# Largest crystal carried by a seed neck

I want the greatest mass that a round neck of diameter $d$ can carry when the axial tension at any point of its cross-section may reach $\sigma_a$ but not exceed it. My claim is

$$M_{\max}=\frac{\pi d^2\sigma_a}{4g},\qquad L_{\max}=\left(\frac{d}{D}\right)^2\frac{\sigma_a}{\rho_s g},$$

where $L_{\max}$ is the length of a cylindrical body of diameter $D$ and density $\rho_s$ with that mass. I test it on a neck reduced to two springs.

**Premises.** The crystal is at rest. Its weight is balanced by the neck alone, so forces from the melt are set to zero. The cones have no mass, and at first neither has the neck. Tension and downward displacement are positive, and $A=\pi d^2/4$.

**Inputs.** The silicon neck has $d=$ 3 mm and the crystal has $D=$ 200 mm. I take $g=$ 9.81 m/s². Two parameters are assumed: an allowable stress $\sigma_a=$ 100 MPa and a density $\rho_s=$ 2300 kg/m³. The loads and lengths below are therefore those of this model.

## Two fibres, two modes

I replace the neck by two equal vertical fibres at $x=-b$ and $x=+b$. Each has area $A/2$ and spring constant $k$. A rigid bar joins their lower ends, and the weight $Mg$ acts on the bar at $x=e$. The offset $e$ is held fixed, and the tilt $\theta$ of the bar is small.

With $U$ the displacement of the bar's centre, the fibres stretch by $u_1=U-b\theta$ and $u_2=U+b\theta$. The potential energy is

$$V=\frac{k}{2}(u_1^2+u_2^2)-Mg(U+e\theta)=kU^2+kb^2\theta^2-Mg(U+e\theta).$$

The cross terms in $U\theta$ cancel, so stretch and tilt are independent modes. Setting both derivatives of $V$ to zero gives

$$U=\frac{Mg}{2k},\qquad \theta=\frac{Mg\,e}{2kb^2}.$$

The fibre forces are $ku_1$ and $ku_2$. Dividing each by $A/2$, I get the stresses

$$\sigma_1=\frac{Mg}{A}\left(1-\frac{e}{b}\right),\qquad \sigma_2=\frac{Mg}{A}\left(1+\frac{e}{b}\right).$$

The spring constant has dropped out. The larger stress is $(Mg/A)(1+|e|/b)$, and equating it to $\sigma_a$ gives the model's load limit:

$$M(e)=\frac{A\sigma_a}{g}\,\frac{1}{1+|e|/b}.$$

This is greatest at $e=0$. There the tilt mode is not excited, both fibres carry $\sigma_a$, and $M(0)=\pi d^2\sigma_a/(4g)$. The two-fibre model thus gives the claimed limit exactly, for any $b$ and any $k$.

## Choosing the fibre spacing

To give $b$ a value, I compare with a solid round neck of uniform modulus whose plane sections stay plane. With $x$ measured from its axis towards the load, its stress is linear, $\sigma(x)=\sigma_0+\kappa x$. Force and moment balance read

$$\sigma_0A=Mg,\qquad \kappa\int x^2\,dA=Mg\,e,\qquad \int x^2\,dA=\frac{\pi d^4}{64}=\frac{Ad^2}{16}.$$

Hence

$$\sigma(x)=\frac{Mg}{A}\left(1+\frac{16ex}{d^2}\right),$$

and at the surface points $x=\pm d/2$ the stresses are $(Mg/A)(1\pm 8e/d)$. Two fibres with $b=d/8$ reproduce both extreme stresses, and so the same $M(e)$.

The match concerns stress, not tilt. For neck length $\ell$ and Young's modulus $E$, the fibres have $k=EA/(2\ell)$. Their tilt stiffness is $2kb^2=EAd^2/(64\ell)$, whereas the round neck under a constant bending moment has $EAd^2/(16\ell)$. The factor of four changes $\theta$ but leaves the load limit unchanged.

## Numbers

For the chosen neck $b=$ 0.375 mm. The table gives the load limit, the matching body length and the stress in the less loaded fibre. The other fibre is at $\sigma_a$ in each row.

| Offset $e$ (mm) | $M(e)$ (kg) | Body length (m) | $\sigma_1$ (MPa) |
|---|---|---|---|
| 0 | 72.1 | 0.997 | 100 |
| 0.1 | 56.9 | 0.787 | 57.9 |
| 0.375 | 36.0 | 0.499 | 0 |

In the last row the weight hangs directly below one fibre. The other is slack, and the load limit is half of $M_{\max}$.

The load limit $M(e)$ is plotted against the size of the offset, $|e|$, with $d=$ 3 mm, $b=$ 0.375 mm and $\sigma_a=$ 100 MPa held fixed. It starts at $M_{\max}$, the horizontal line, and falls most steeply near the centred position. The first 0.1 mm of offset already costs 15.2 kg.

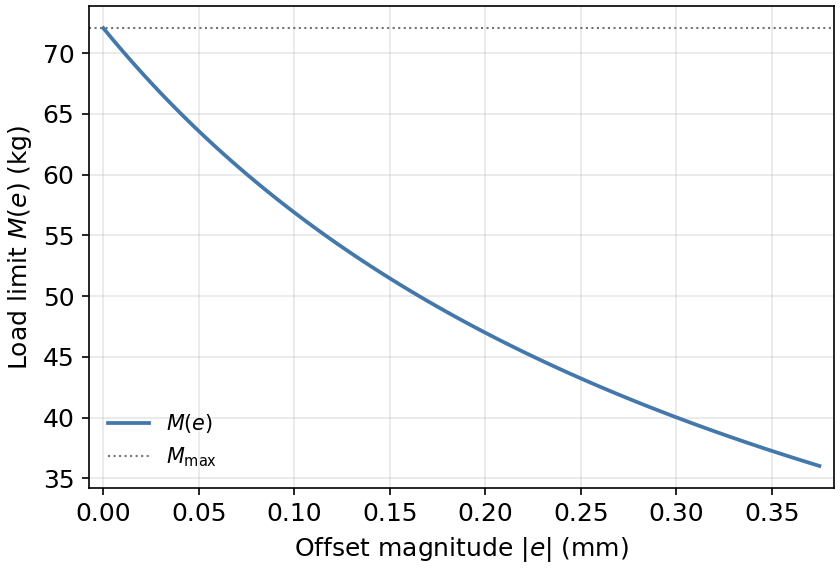

I can also put a length to the stretch mode. For a neck along [001] with free sides, the lateral strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Substitution in Hooke's law gives

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) give $E=$ 130 GPa. With these constants a neck of length $\ell=$ 100 mm stretches by $U=\sigma_a\ell/E=$ 76.9 µm at the centred load limit.

## Comparison with the general statement

The two fibres show why the limit is an upper bound. Their mean stress is $Mg/A$ whatever the offset, and the larger of two numbers cannot lie below their mean.

The same argument holds for any distribution of axial stress over a horizontal cut through the neck. If $M$ is the whole mass below the cut, vertical balance gives

$$Mg=\int\sigma\,dA\le\sigma_aA.$$

So $M\le\pi d^2\sigma_a/(4g)$. For a continuous stress, equality requires $\sigma=\sigma_a$ at every point of the cut. Neither linear elasticity nor a particular stress profile enters this bound. The uniform-stress value is the best case, and an uneven stress lowers the permitted mass.

| | Two fibres | Any stress profile |
|---|---|---|
| Mean stress | $(\sigma_1+\sigma_2)/2=Mg/A$ | $\int\sigma\,dA/A=Mg/A$ |
| Upper bound on $M$ | $A\sigma_a/g$ | $A\sigma_a/g$ |
| Bound reached when | $\sigma_1=\sigma_2=\sigma_a$ | $\sigma=\sigma_a$ over the cut |

## From mass to length, with the neck's weight

Now I give the neck its mass, keeping the load centred and the stress uniform over each cut. The mass below a cut is greatest at the top of the neck, so that cut sets the limit:

$$\rho_s g\left(\frac{\pi D^2}{4}L+\frac{\pi d^2}{4}\ell\right)=\sigma_a\frac{\pi d^2}{4}.$$

Solving for the body length,

$$L=\left(\frac{d}{D}\right)^2\left(\frac{\sigma_a}{\rho_s g}-\ell\right).$$

Dropping $\ell$ returns the claimed $L_{\max}$. For the neck of length 100 mm, its own weight costs $(d/D)^2\ell=$ 22.5 µm of body length, against $L_{\max}=$ 0.997 m.

Read the other way, the balance gives the smallest neck for a required body length:

$$d_{\min}=D\sqrt{\frac{L}{\sigma_a/(\rho_s g)-\ell}},\qquad \ell<\frac{\sigma_a}{\rho_s g}.$$

A body of 1500 mm exceeds what the 3 mm neck can carry in this model. It needs $d_{\min}=$ 3.68 mm, with the load centred and the same $\sigma_a$.